# Hall conductivity of one massive Dirac valley with weak disorder

**Claim to derive.** For Fermi energy $E>m>0$ and weak Gaussian disorder, the non-crossing diagrams give

$$\sigma_{xy}^{\rm nc}=-\frac{4e^2}{h}\,\frac{Em(E^2+m^2)}{(E^2+3m^2)^2},$$

and the diagrams with two crossed disorder lines (X and $\Psi$) change this to

$$\sigma_{xy}=-\frac{8e^2}{h}\,\frac{Em^3}{(E^2+3m^2)^2}.$$

The disorder strength drops out of both. A third moment of the disorder adds a term proportional to $\sigma_{xx}$.

## 1. Premises and conventions

I take one valley and one spin species at zero temperature:

$$H=\hbar v(k_x\sigma_x+k_y\sigma_y)+m\sigma_z+V(\mathbf r).$$

The gap is $2m$, the carriers have charge $-e$, and $j_x=\sigma_{xy}\mathcal E_y$ defines the sign of the Hall conductivity. The potential is a scalar with $\langle V\rangle=0$ and $\langle V(\mathbf r)V(\mathbf r')\rangle=W\delta(\mathbf r-\mathbf r')$. Up to section 6 it is Gaussian.

From here $\hbar v=1$, so $k$ is an energy and $W$ is a pure number. I write

$$\gamma=\frac W4,\qquad \kappa^2=E^2-m^2,\qquad D=E^2+3m^2,\qquad \cos\theta=\frac mE,\quad \sin\theta=\frac\kappa E .$$

Weak disorder means $2\gamma(E^2+m^2)\ll\kappa^2$. I want the term of order $\gamma^0$ in $\sigma_{xy}$. The long series of maximally crossed lines (weak localisation) is left out by premise.

## 2. Which part of the Kubo–Středa formula survives

The formula splits into a Fermi-surface part and a Fermi-sea part. The surface part is

$$\sigma^{I}_{xy}=\frac{e^2}{h}\,\frac1A\,\Big\langle{\rm Tr}\big[\sigma_xG^R\sigma_yG^A-\tfrac12\sigma_xG^R\sigma_yG^R-\tfrac12\sigma_xG^A\sigma_yG^A\big]\Big\rangle .$$

Rotation symmetry makes the averaged $\sigma_{xy}$ antisymmetric in $x,y$. By cyclicity the $RR$ and $AA$ traces are symmetric, so they drop out and the $RA$ trace remains.

The sea part holds only $RR$ and $AA$ products. These have no $1/\gamma$ enhancement, so for $\gamma\to0$ the sea part tends to its clean value. I find that value by comparing two clean results.

*Surface part.* Put $E\pm i\eta$ into $G^{R,A}$. The antisymmetric part of the numerator is $2im[(E+i\eta)-(E-i\eta)]=-4m\eta$. The momentum integral of the denominator gives $1/(8E\eta)$. Hence $\sigma^I_{xy}=-(e^2/h)\,m/(2E)$.

*Whole clean conductivity.* It is $-(e^2/\hbar)\int\frac{d^2k}{(2\pi)^2}\sum_n f_n\Omega_n$. With $\varepsilon=\sqrt{k^2+m^2}$, the conduction spinor gives $\Omega_c=-m/(2\varepsilon^3)$, and $\Omega_v=-\Omega_c$. Where both bands are filled they cancel, and the rest is

$$\sigma_{xy}^{\rm int}=-\frac{e^2}{h}\int_E^\infty\frac{m\,d\varepsilon}{2\varepsilon^2}=-\frac{e^2}{h}\,\frac{m}{2E}.$$

The two agree, so the sea part vanishes for $E>m$. What I need is the $RA$ trace.

## 3. Self-energy and ladder

In the Born approximation $\Sigma^R=W\int\frac{d^2k}{(2\pi)^2}G^R$. Its real part shifts $E$ and $m$, and I absorb it in these symbols. With $\int\frac{d^2k}{(2\pi)^2}\pi\,\delta(\kappa^2-k^2)=\frac14$, the imaginary part gives

$$\Sigma^R=-i\gamma(E+m\sigma_z).$$

Therefore

$$G^R=\frac{a+\boldsymbol\sigma\cdot\mathbf k+M\sigma_z}{a^2-M^2-k^2},\qquad a=E(1+i\gamma),\quad M=m(1-i\gamma).$$

One rung of the ladder acts on a vertex matrix $X$ as $\mathcal L X=W\int\frac{d^2k}{(2\pi)^2}\,G^AXG^R$. For $X=\sigma_x$, terms linear in $\mathbf k$ vanish on angular averaging. So does the quadratic one, because $(\boldsymbol\sigma\cdot\mathbf k)\sigma_x(\boldsymbol\sigma\cdot\mathbf k)=2k_x\boldsymbol\sigma\cdot\mathbf k-k^2\sigma_x$ averages to zero. The numerator is then

$$(a^*+M^*\sigma_z)\sigma_x(a+M\sigma_z)=(1+\gamma^2)\kappa^2\sigma_x-4\gamma Em\,\sigma_y .$$

The denominator is a Lorentzian in $k^2$ of half-width $2\gamma(E^2+m^2)$. By the weak-disorder premise its integral may run over the whole line:

$$\int\frac{d^2k}{(2\pi)^2}\frac1{|a^2-M^2-k^2|^2}=\frac{1}{4\pi}\,\frac{\pi}{2\gamma(E^2+m^2)}=\frac1{8\gamma(E^2+m^2)} .$$

With $W=4\gamma$ this gives, to leading order in each coefficient,

$$\mathcal L\sigma_x=p\,\sigma_x-q\,\sigma_y,\qquad \mathcal L\sigma_y=p\,\sigma_y+q\,\sigma_x,$$

$$p=\frac{E^2-m^2}{2(E^2+m^2)},\qquad q=\frac{2\gamma Em}{E^2+m^2}.$$

The second relation is the first one rotated by a right angle.

Summing all rungs, the non-crossing conductivity is

$$\sigma^{\rm nc}_{xy}=\frac{e^2}{h}\,\frac1W\,{\rm tr}\Big[\sigma_y\,\frac{\mathcal L}{1-\mathcal L}\,\sigma_x\Big].$$

To first order in $q$, the $\sigma_y$ component of $\mathcal L(1-\mathcal L)^{-1}\sigma_x$ is $-q/(1-p)^2$. Since $1-p=D/[2(E^2+m^2)]$,

$$\sigma^{\rm nc}_{xy}=-\frac{e^2}{h}\frac{2q}{W(1-p)^2}=-\frac{4e^2}{h}\frac{Em(E^2+m^2)}{D^2}.$$

Because $q$ and $W$ are both linear in $\gamma$, the disorder strength cancels. The same sum with $\sigma_x$ at both ends gives

$$\sigma_{xx}=\frac{e^2}{h}\,\frac{2p}{W(1-p)}=\frac{e^2}{h}\,\frac{\kappa^2}{2\gamma D}.$$

I call $\sigma^{\rm nc}_{xy}-\sigma^{\rm int}_{xy}$ the side-jump and Gaussian skew part, without splitting it further.

## 4. Why two crossed lines count at the same order

A crossed pair of lines costs $W^2$. It sits between two pairs $G^AG^R$, each enhanced by $1/\gamma$. The product is of order $\gamma^0$, so I must keep it. A generic irreducible kernel with three crossed lines costs another factor $\gamma$.

The enhancement comes from the energy shell, where each pair projects on the conduction state. Let $P_{\mathbf k}=\frac12(1+\cos\theta\,\sigma_z+\sin\theta\,\boldsymbol\sigma\cdot\hat{\mathbf k})$. The level half-width is $\Gamma=\gamma(E+m\cos\theta)=\gamma(E^2+m^2)/E$, and the dressed vertex is $\sigma_x/(1-p)$ to leading order. So

$$G^A\frac{\sigma_x}{1-p}G^R\simeq\frac{1}{1-p}\,\frac{\kappa}{E}\cos\varphi\;P_{\mathbf k}\,\frac{\pi}{\Gamma}\,\delta(E-\varepsilon_k),$$

and likewise with $\sin\varphi'$ for $\sigma_y$. The density of states is $E/(2\pi)$. Collecting factors, a correction $U(\varphi-\varphi')$ to the averaged squared amplitude $|\langle\mathbf k|T|\mathbf k'\rangle|^2$ contributes

$$\delta\sigma_{xy}=\frac{e^2}{h}\,\frac{16E^2\kappa^2}{W^2D^2}\,\langle\cos\varphi\sin\varphi'\,U\rangle=-\frac{e^2}{h}\,\frac{8E^2\kappa^2}{W^2D^2}\,\langle\sin(\varphi-\varphi')\,U\rangle. \tag{1}$$

Angle brackets with angles inside are averages over both angles. The last step uses $2\cos\varphi\sin\varphi'=\sin(\varphi+\varphi')-\sin(\varphi-\varphi')$, whose first term averages to zero.

Two crossed lines on the same Green function form a self-energy. It leaves $\mathbf k$ unchanged, so its enhanced part carries the angular factor $\cos\varphi\sin\varphi$, which averages to zero. What remains is:

- **X**: two scatterings in $T$ and two in $T^\dagger$, paired in crossed order.
- **$\Psi$**: three scatterings on one side and one on the other, where the single one pairs with the middle of the three.

## 5. The crossed diagrams

The clean propagator in real space, with $z=\kappa r$ and Hankel functions $H_n=J_n+iY_n$, is

$$G(\pm\mathbf r)=-\frac i4\big[(E+m\sigma_z)H_0(z)\pm i\kappa H_1(z)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\big].$$

Following the plane-wave phases at the two scattering points, I get

$$U_X=W^2\!\int\! d^2r\,e^{-i(\mathbf k+\mathbf k')\cdot\mathbf r}\,{\rm tr}\big[P_{\mathbf k}G(\mathbf r)P_{\mathbf k'}G(-\mathbf r)^\dagger\big],$$

$$U_\Psi=2\,{\rm Re}\,W^2\!\int\! d^2r\,e^{-i(\mathbf k-\mathbf k')\cdot\mathbf r}\,{\rm tr}\big[P_{\mathbf k}G(\mathbf r)G(-\mathbf r)P_{\mathbf k'}\big].$$

Averaging over both angles lets me fix $\hat{\mathbf r}=\hat{\mathbf x}$ and replace $d^2r$ by $2\pi r\,dr$.

**X diagram.** Write $Q=1+\cos\theta\,\sigma_z$. The angular averages needed are

$$\langle\cos\varphi\,e^{-iz\cos\varphi}P_{\mathbf k}\rangle=\tfrac12\big[-iJ_1Q+\sin\theta\,J_1'\sigma_x\big],\qquad \langle\sin\varphi\,e^{-iz\cos\varphi}P_{\mathbf k}\rangle=\tfrac12\sin\theta\,\frac{J_1}{z}\,\sigma_y .$$

I expand $\sin(\varphi-\varphi')$ into products and call the first bracket $B$. Up to scalar factors, the propagators are $g=QH_0+i\sin\theta H_1\sigma_x$ and $g'=QH_0^*+i\sin\theta H_1^*\sigma_x$. The trace depends on

$$gBg'-g'Bg=i\sin\theta\,(H_0H_1^*-H_1H_0^*)\,(QB\sigma_x-\sigma_xBQ).$$

Two facts finish it. The Wronskian $J_1Y_0-J_0Y_1=2/(\pi z)$ makes the scalar factor $-4\sin\theta/(\pi z)$. The commutator $[Q^2,\sigma_x]=4i\cos\theta\,\sigma_y$ makes the matrix factor $2\cos\theta\,J_1\sigma_y$, since the $\sigma_x$ part of $B$ cancels. At fixed $r$ the average is therefore

$$\big\langle\sin(\varphi-\varphi')\,e^{-iz(\cos\varphi+\cos\varphi')}\,{\rm tr}[\dots]\big\rangle=-\frac{E^2\sin^2\theta\cos\theta}{2\pi}\,\frac{J_1^2(z)}{z^2}.$$

Integrating over $r$ and using $\kappa=E\sin\theta$,

$$\langle\sin(\varphi-\varphi')U_X\rangle=-W^2\frac mE\int_0^\infty\frac{J_1^2}{z}\,dz=-\frac{W^2m}{2E}.$$

The integral is $\frac12$ because $J_1^2/z=-\frac12\,\frac{d}{dz}(J_0^2+J_1^2)$ and $J_0(0)=1$.

**$\Psi$ diagrams.** Here the product of propagators is

$$G(\mathbf r)G(-\mathbf r)=-\frac{E^2}{16}\big[Q^2H_0^2+\sin^2\theta\,H_1^2+2\sin\theta\cos\theta\,H_0H_1\sigma_y\big].$$

The $H_1^2$ term is a scalar and leaves no contribution to the trace with $\sigma_y$. The other terms give

$$\langle\sin(\varphi-\varphi')U_\Psi\rangle=W^2\,{\rm Re}\Big[-\frac{i\pi m}{2E}\,\mathcal I\Big],\qquad \mathcal I=\int_0^\infty J_1\big(J_1H_0H_1+J_1'H_0^2\big)dz .$$

Since $H_1=-H_0'$, the integrand is $\frac12(J_1^2)'H_0^2-\frac12J_1^2(H_0^2)'$. Integrating by parts, with vanishing boundary terms, leaves $\mathcal I=-\int_0^\infty J_1^2\,(H_0^2)'dz$.

In the first quadrant this integrand is analytic and falls as $1/|z|^2$, because the growth of $J_1^2$ cancels the decay of $(H_0^2)'$. I can thus turn the path to $z=iy$. There $J_1^2=-I_1^2(y)$ and $H_0^2=-(4/\pi^2)K_0^2(y)$, so

$$\mathcal I=-\frac4{\pi^2}\int_0^\infty I_1^2\,\frac{d K_0^2}{dy}\,dy ,$$

which is real. Hence $\langle\sin(\varphi-\varphi')U_\Psi\rangle=0$: in this model the two $\Psi$ diagrams add up to nothing, and X carries the whole correction.

**Sum.** Equation (1) gives

$$\sigma_{xy}^{X+\Psi}=+\frac{4e^2}{h}\,\frac{Em(E^2-m^2)}{D^2}.$$

Adding the non-crossing part, $-(E^2+m^2)+(E^2-m^2)=-2m^2$, and

$$\boxed{\;\sigma_{xy}=-\frac{8e^2}{h}\,\frac{Em^3}{(E^2+3m^2)^2}\;}$$

The ratio to the non-crossing result is $2m^2/(E^2+m^2)$, which tends to 1 at the band edge and to 0 for $E\gg m$.

How far do the crossed lines change the Hall conductivity as the Fermi energy rises? The plot shows the non-crossing, full Gaussian and intrinsic $\sigma_{xy}$ against $E/m$ in the weak-disorder limit, where no other parameter enters. All three start at $-e^2/(2h)$, but the non-crossing result first grows in magnitude while the full one shrinks steadily, and beyond $E=3m$ the full one is smaller in magnitude than even the intrinsic part.

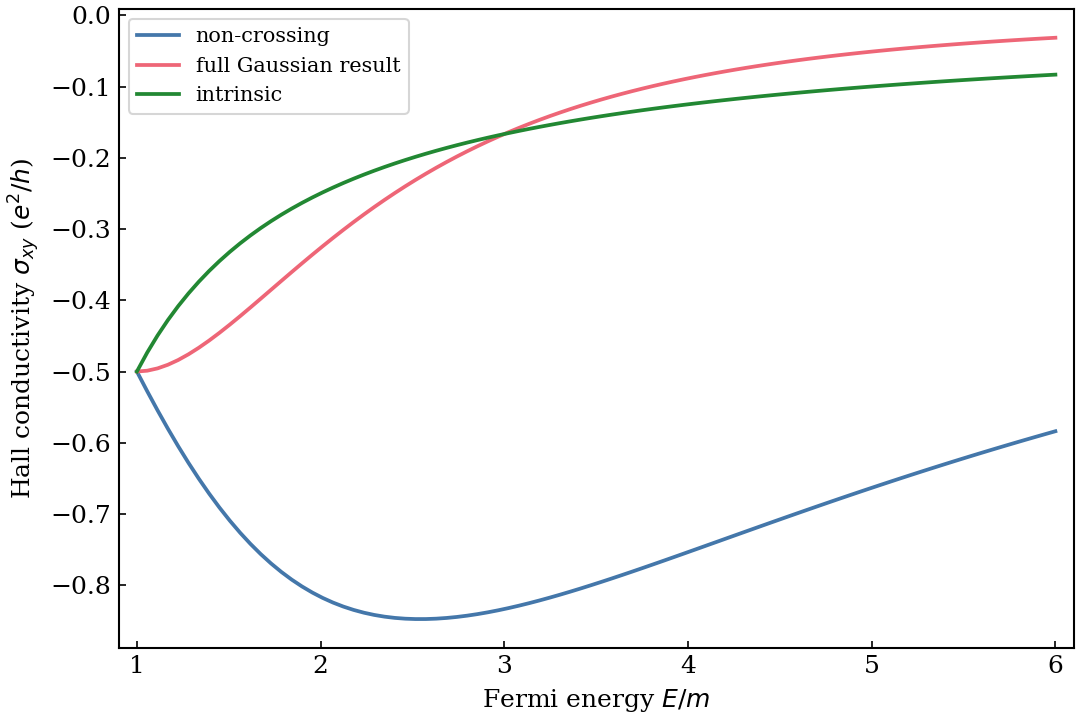

**Near the edge.** With $\delta=\kappa^2/m^2$, expansion gives

$$\sigma_{xy}=-\frac{e^2}{2h}\Big(1-\frac{3}{16}\delta^2+\dots\Big),\qquad \sigma^{\rm int}_{xy}=-\frac{e^2}{2h}\Big(1-\frac12\delta+\dots\Big).$$

The term linear in doping cancels in the full result, while the intrinsic part keeps it.

## 6. Third moment

Now let $\langle V(\mathbf r_1)V(\mathbf r_2)V(\mathbf r_3)\rangle=W_3\,\delta(\mathbf r_1-\mathbf r_2)\,\delta(\mathbf r_2-\mathbf r_3)$, kept to first order and to leading order in $\gamma$, with no higher cumulants. Two scatterings on one side then pair with one on the other:

$$U_3=2W_3\,{\rm Re}\,{\rm tr}[P_{\mathbf k}\,G(0)\,P_{\mathbf k'}].$$

The part of ${\rm tr}[P_{\mathbf k}\sigma_zP_{\mathbf k'}]$ odd in $\varphi-\varphi'$ is $\frac i2\sin^2\theta\sin(\varphi-\varphi')$. Being imaginary, it needs the anti-Hermitian part of $G(0)$, which is $-\frac i4(E+m\sigma_z)$. So the odd part of $U_3$ is $\frac14W_3m\sin^2\theta\sin(\varphi-\varphi')$, and (1) yields, with $\hbar v$ restored in the second form,

$$\sigma_{xy}^{(3)}=-\frac{e^2}{h}\,\frac{W_3\,m\,\kappa^4}{W^2D^2}=-\sigma_{xx}\,\frac{W_3}{W}\,\frac{m\kappa^2}{2(\hbar v)^2D}.$$

At fixed $W_3/W$, $E$ and $m$ this is proportional to $\sigma_{xx}$, and its sign is opposite to that of $W_3$.

## 7. Numbers for a model MoS$_2$ monolayer valley

I treat one valley and one spin species of a monolayer-MoS$_2$-like channel as the Dirac model above. The parameters are assumed: $m=$ 0.8 eV, $\hbar v=$ 3.5 eV Å, disorder strength $\gamma=W/[4(\hbar v)^2]=$ 0.001, and $W_3/W=$ 0.1 eV nm². The Fermi level lies 50 meV above the conduction-band edge, so $E=$ 0.850 eV.

The carrier density $\kappa^2/[4\pi(\hbar v)^2]$ is 5.36 × 10¹² cm⁻². The weak-disorder ratio $2\gamma(E^2+m^2)/\kappa^2$ is 0.033, below one tenth, and $\sigma_{xx}=$ 15.6 $e^2/h$.

| Contribution to $\sigma_{xy}$ | Value in $e^2/h$ |
|---|---|
| Intrinsic | −0.471 |
| Side jump and Gaussian skew | −0.0601 |
| Non-crossing sum | −0.531 |
| X and $\Psi$ | 0.0321 |
| Full Gaussian result | −0.499 |
| Third moment | −0.159 |
| Total with third moment | −0.658 |

Halving $\gamma$ at fixed $W_3/W$ doubles the third-moment entry, to −0.318 $e^2/h$, and leaves the full Gaussian result at −0.499 $e^2/h$.